A neutron flies through a cold ferromagnet, flips one spin, and leaves with less energy. What it can leave behind depends on the magnet's spin-wave branch. The branch below is calculated for a model magnet at zero temperature: one parabolic band with a contact repulsion, treated in the random-phase approximation. The parameters are round numbers and describe no particular metal.

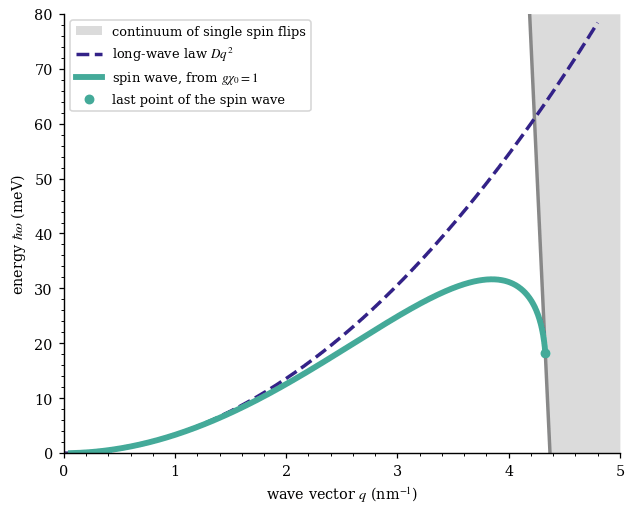

**Exercise**

The neutron enters with speed $v$ such that $\hbar v = 6.0$ meV nm. For its mass $M$, $\hbar^2/2M = 0.0207$ meV nm². It creates a single spin wave of wave vector $\mathbf q$ and energy $\hbar\omega$, at an angle $\theta$ between $\mathbf q$ and the incoming flight direction.

1. Find all values of $q$ for which this is possible.
2. The neutron creates the spin wave at the teal dot. By what angle is the neutron deflected?
3. How much kinetic energy must a neutron have to be able to create every spin wave on the branch? At this threshold, how does the wave packet created at the most demanding $q$ move relative to the neutron?

**Solution**

**1. What the neutron can pay for.** Momentum conservation fixes the energy lost by the neutron:

$$\hbar\omega = \hbar v\,q\cos\theta - \frac{\hbar^2q^2}{2M}.$$

The last term is at most $0.0207\times4.33^2\approx0.4$ meV on this branch, so it can be dropped when reading the graph. Since $\cos\theta\le1$, the allowed spin waves satisfy $\hbar\omega\le\hbar v\,q$. They lie on or below a straight ray from the origin with slope 6.0 meV nm.

Lay a ruler from the origin to the point (5 nm⁻¹, 30 meV). The teal curve starts below it, rises through it near $q\approx1.9$ nm⁻¹, and drops back through it near $q\approx4.25$ nm⁻¹. The neutron therefore has two windows:

$$0<q\lesssim1.9\ \text{nm}^{-1}\qquad\text{and}\qquad 4.25\lesssim q\le4.33\ \text{nm}^{-1}.$$

The second window exists because the branch bends over. On the dashed parabola, $Dq^2\le\hbar vq$ would allow only $q\le\hbar v/D$, with no return at larger $q$.

The two windows also differ in where the energy goes. A packet moves with the group velocity $d\omega/dq$, the slope of the teal curve divided by $\hbar$. At the first crossing $\mathbf q$ points along the flight path and the packet runs forward. At the second, $\mathbf q$ again points forward, but the slope is negative: the packet runs back towards the side from which the neutron came.

Kinematics permits the second window without making it bright. The spin wave's share of the spin-flip response falls to zero at the dot, where the branch meets the continuum.

**2. The neutron leaves.** At the dot, $q\approx4.33$ nm⁻¹ and $\hbar\omega\approx18$ meV. Keeping the recoil term,

$$\cos\theta\approx\frac{18+0.4}{6.0\times4.33}\approx0.71,\qquad \theta\approx45^\circ.$$

The incoming wave number is

$$k=\frac{\hbar v}{2(\hbar^2/2M)}=\frac{6.0}{0.0414}\approx145\ \text{nm}^{-1}.$$

The neutron gives up about $4.33\times0.71\approx3.1$ nm⁻¹ along its path and acquires an equal sideways component. Its deflection is therefore

$$\frac{3.1}{145-3.1}\approx0.022\ \text{rad},$$

a little over one degree. A detector for this event must sit close to the direct beam.

**3. Opening the whole branch.** Now turn the ruler upwards about the origin. The two crossings approach each other and merge when the ray just touches the teal curve, near $q\approx3.4$ nm⁻¹. This happens before the top of the branch, because the demanding quantity is the ratio $\hbar\omega/q$, not the energy itself. The touching ray has a slope of about 8.6 meV nm, so

$$E=\frac{(\hbar v)^2}{4(\hbar^2/2M)}\approx\frac{8.6^2}{4\times0.0207}\approx890\ \text{meV},$$

or roughly 0.9 eV. The incoming neutron of parts 1 and 2 had $6.0^2/0.0828\approx435$ meV, about half as much.

At the point of contact, the ray and the curve share both a point and a slope:

$$\frac{\omega}{q}=\frac{d\omega}{dq}\approx v.$$

The packet's phase velocity and group velocity both match the neutron's speed, and $\mathbf q$ points along its path. Apart from the small recoil, the neutron and the spin wave it has made travel on side by side.